Dear colleague,

The bare stretches left on a carbon nanotube when Pt grows from random defect sites are governed by two quantities: the number $\lambda$ of nuclei per unit axial length, and the axial distance $h$ that each growth front has travelled. The bare length fraction $\phi$ and the mean number $\bar N$ of gaps in a length $L$ are
\begin{equation}
\phi=e^{-2\lambda h},\qquad \bar N=\lambda L\,e^{-2\lambda h}.
\label{main}
\end{equation}
I derive both below, and then the gap lengths, the scatter of the count and a condition for closing the film.

\textbf{Premises.} The tube is thin and long, so I describe it by the axial coordinate $x$ and let it extend without end on both sides of the window $0<x\le L$ that you inspect.

\begin{enumerate}
\item The nuclei are points placed independently and uniformly: $\lambda M$ of them on a length $M$, with $M\to\infty$ at fixed $\lambda$. The density $\lambda$ counts nuclei at every position around the circumference.
\item All nuclei start together, and none is added later. Each sends one front to the left and one to the right, and all fronts have advanced by the same $h$ at any given moment.
\item Wherever the deposit has spread axially, it covers the whole circumference. Two fronts that meet stop there.
\end{enumerate}

\textbf{When a point is covered.} A point $z$ is covered exactly when some nucleus lies within $h$ of it. If no nucleus is that near, no front has had the time to reach $z$. If one is, consider the nearest. No other nucleus lies between it and $z$, so its front can be stopped before $z$ only by an oncoming front. That front must have passed through $z$ and covered it already. Collisions therefore leave the covered set equal to the union of the intervals $[x_i-h,\,x_i+h]$ around the nuclei $x_i$.

\textbf{Bare fraction.} A given nucleus misses a chosen interval of length $\ell$ with probability $1-\ell/M$. The placements are independent, so the probability that all nuclei miss it is
\begin{equation}
P_0(\ell)=\lim_{M\to\infty}\left(1-\frac{\ell}{M}\right)^{\lambda M}=e^{-\lambda\ell}.
\label{void}
\end{equation}
By the Poisson limit theorem, the numbers of nuclei in disjoint intervals also become independent in this limit. The point $z$ is bare when the interval from $z-h$ to $z+h$, of length $2h$, is empty. Hence $\phi=P_0(2h)=e^{-2\lambda h}$. This probability is the same for every $z$, so it is also the mean fraction of bare length in any window.

\textbf{Number of gaps.} A gap is a maximal bare interval, and I count it at its left end. This convention assigns each gap to one place, even when the gap runs across the edge of the window. A gap starts at $y$ when there is a nucleus at $y-h$ and the next nucleus to the right is more than $2h$ away from it. The element $dy$ corresponds to an equal element at $y-h$, which holds a nucleus with probability $\lambda\,dy$. The following length $2h$ is empty with probability $e^{-2\lambda h}$, independently of that nucleus. The density of gap starts is therefore
\begin{equation}
\rho=\lambda\,e^{-2\lambda h}.
\label{rho}
\end{equation}
Means add whether or not the events are independent, so integration over the window gives $\bar N=\rho L$, the second part of (\ref{main}).

The two results are linked by growth. Each gap loses length at both ends, so an advance $dh$ removes a bare length $2\rho\,dh$ per unit length of tube. Differentiating $\phi$ gives the same balance:
\begin{equation}
\frac{d\phi}{dh}=-2\lambda e^{-2\lambda h}=-2\rho .
\end{equation}

\textbf{Length of a gap.} A gap that starts at $y$ is longer than $s$ when the nucleus at $y-h$ is followed by an empty length $2h+s$. The density of such starts is $\lambda e^{-\lambda(2h+s)}$. Dividing by $\rho$ gives the probability that a gap exceeds $s$:
\begin{equation}
P(\text{gap}>s)=e^{-\lambda s},\qquad \bar s=\int_0^\infty e^{-\lambda s}\,ds=\frac1\lambda .
\label{gap}
\end{equation}
The mean gap length does not depend on $h$. Every surviving gap shrinks, but the short ones vanish from the count, and for randomly placed nuclei the two effects balance. Further cycles thus make the gaps rarer while their length distribution stays fixed. The product $\rho\bar s$ returns $\phi$, as it must.

If your images yield $\phi$ and $\rho$, you can invert these relations:
\begin{equation}
\lambda=\frac{\rho}{\phi},\qquad h=\frac{\phi}{2\rho}\ln\frac1\phi .
\label{invert}
\end{equation}

\textbf{Length of a coated segment.} Let $p=e^{-2\lambda h}$ be the probability that the spacing between neighbouring nuclei exceeds $2h$. By (\ref{void}) and the independence of disjoint intervals, the spacings are independent and have the density $\lambda e^{-\lambda s}$. Going right from the first nucleus of a coated segment, one meets $k$ spacings shorter than $2h$ and then one that is longer. This has probability $(1-p)^k p$, so the mean of $k$ is $(1-p)/p$. The mean of a spacing known to be shorter than $2h$ is
\begin{equation}
m=\frac{1}{1-p}\int_0^{2h}s\,\lambda e^{-\lambda s}\,ds
=\frac{1}{1-p}\left[\frac1\lambda-p\left(2h+\frac1\lambda\right)\right].
\end{equation}
The segment consists of these $k$ spacings and a length $h$ beyond each of its outermost nuclei. Its mean length is
\begin{equation}
\bar c=2h+\frac{1-p}{p}\,m=\frac{e^{2\lambda h}-1}{\lambda}.
\label{run}
\end{equation}
Here the two terms in $2h$ cancel. The coated segments lengthen exponentially with $h$ because they merge.

\textbf{Scatter of the count.} For two gap starts a distance $r$ apart, the nuclei that bound them on the left are also $r$ apart. If $r<2h$, the second nucleus lies in the length that must be empty after the first, so the pair is impossible. If $r>2h$, the two conditions concern disjoint parts of the tube and are independent. The density of ordered pairs is therefore
\begin{equation}
\rho_2(r)=\begin{cases}0, & r<2h,\\ \rho^2, & r>2h.\end{cases}
\label{pair}
\end{equation}
Let $N$ be the number of gap starts in the window, with $L\ge 2h$. A separation $r$ fits into the window over a length $L-r$, and each pair can be taken in two orders, so
\begin{equation}
\langle N(N-1)\rangle=2\int_{2h}^{L}(L-r)\,\rho^2\,dr=\rho^2(L-2h)^2 .
\end{equation}
Adding $\bar N$ and subtracting $\bar N^2$ gives the variance
\begin{equation}
\sigma_N^2=\rho L+\rho^2(L-2h)^2-\rho^2L^2=\rho L-4h\rho^2(L-h).
\label{var}
\end{equation}
For $h>0$ this is smaller than the value $\rho L$ of a Poisson count, since gap starts keep a distance of at least $2h$ from one another. In a long window the ratio of variance to mean tends to
\begin{equation}
\lim_{L\to\infty}\frac{\sigma_N^2}{\bar N}=1-4\lambda h\,e^{-2\lambda h}.
\end{equation}
With $u=2\lambda h$ the ratio is $1-2ue^{-u}$, whose derivative $-2(1-u)e^{-u}$ changes from negative to positive at $u=1$. In a long window the ratio of variance to mean is thus smallest at $h=1/(2\lambda)$, where it equals $1-2/e$.

\textbf{Closing the film.} To ask whether the window contains any bare spot, we must also include a gap that starts to the left of $x=0$ and reaches into the window. There is one such gap when the point $x=0$ is bare, which has probability $\phi$. The mean number of gaps that touch the window is therefore
\begin{equation}
\bar N_{\mathrm t}=\rho L+\phi=(1+\lambda L)\,e^{-2\lambda h}.
\label{touch}
\end{equation}
By Markov's inequality, the probability of at least one gap is no larger than this mean. To keep that probability at or below a chosen $\varepsilon<1$, it is sufficient that
\begin{equation}
h\ge h_{\mathrm c}=\frac{1}{2\lambda}\ln\frac{1+\lambda L}{\varepsilon}.
\label{close}
\end{equation}
A longer window raises the required advance logarithmically. At fixed $\lambda L$ and $\varepsilon$, doubling the spacing $1/\lambda$ doubles it.

\textbf{A model tube with Pt nuclei.} Take a nanotube on which every defect carries one Pt nucleus from the first cycle, with an assumed density $\lambda=$ 0.1~nm$^{-1}$. Let each front advance axially by an assumed $g=$ 0.05~nm per cycle, so that $h=ng$ after $n$ cycles. For $n=$ 200 cycles and a window of $L=$ 1000~nm, the advance is $h=$ 10~nm and $2\lambda h=$ 2. The formulas then give:

\begin{center}
\begin{tabular}{ll}
bare fraction $\phi$ & 0.135 \\
mean number of gaps $\bar N$ & 13.5 \\
standard deviation $\sigma_N$ & 2.51 \\
mean gap length $\bar s$ & 10 nm \\
mean coated segment $\bar c$ & 63.9 nm
\end{tabular}
\end{center}

For the same window to contain any gap with a probability of at most $\varepsilon=$ 0.01, equation (\ref{close}) asks for $h_{\mathrm c}=$ 46.1~nm. Dividing by $g$ and rounding up to a whole cycle, we find that 923 cycles are sufficient in this model.

The mean number of gaps $\bar N$ is plotted against the number of cycles $n$ for the assumed density $\lambda=$ 0.1~nm$^{-1}$ and for half and twice that value, with $L=$ 1000~nm and $g=$ 0.05~nm held fixed. A tube with more nuclei starts with more gaps but loses them faster, so the curves cross, and at the end of the plotted range the densest nuclei leave the fewest gaps.

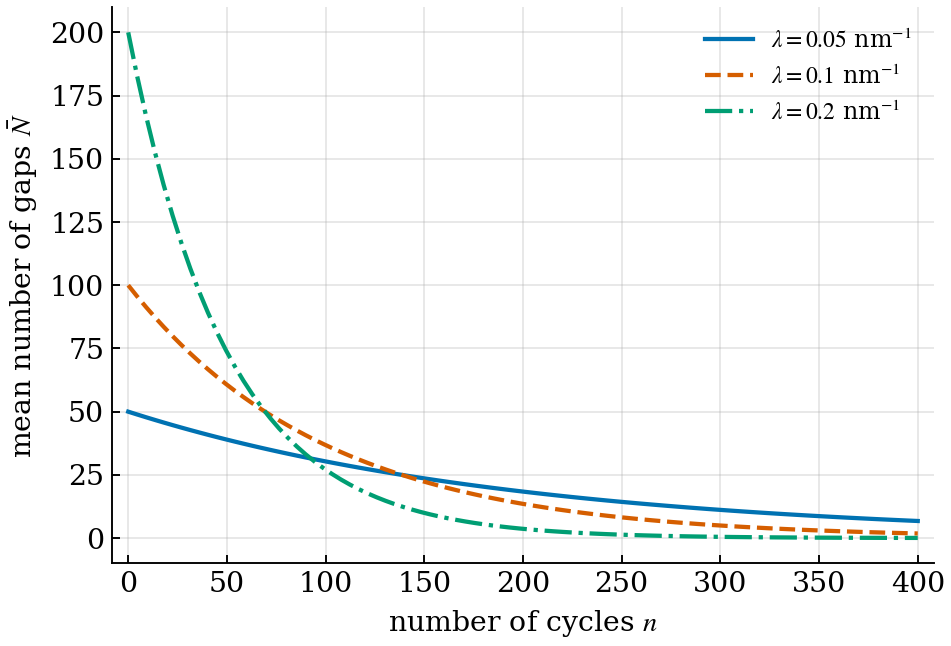

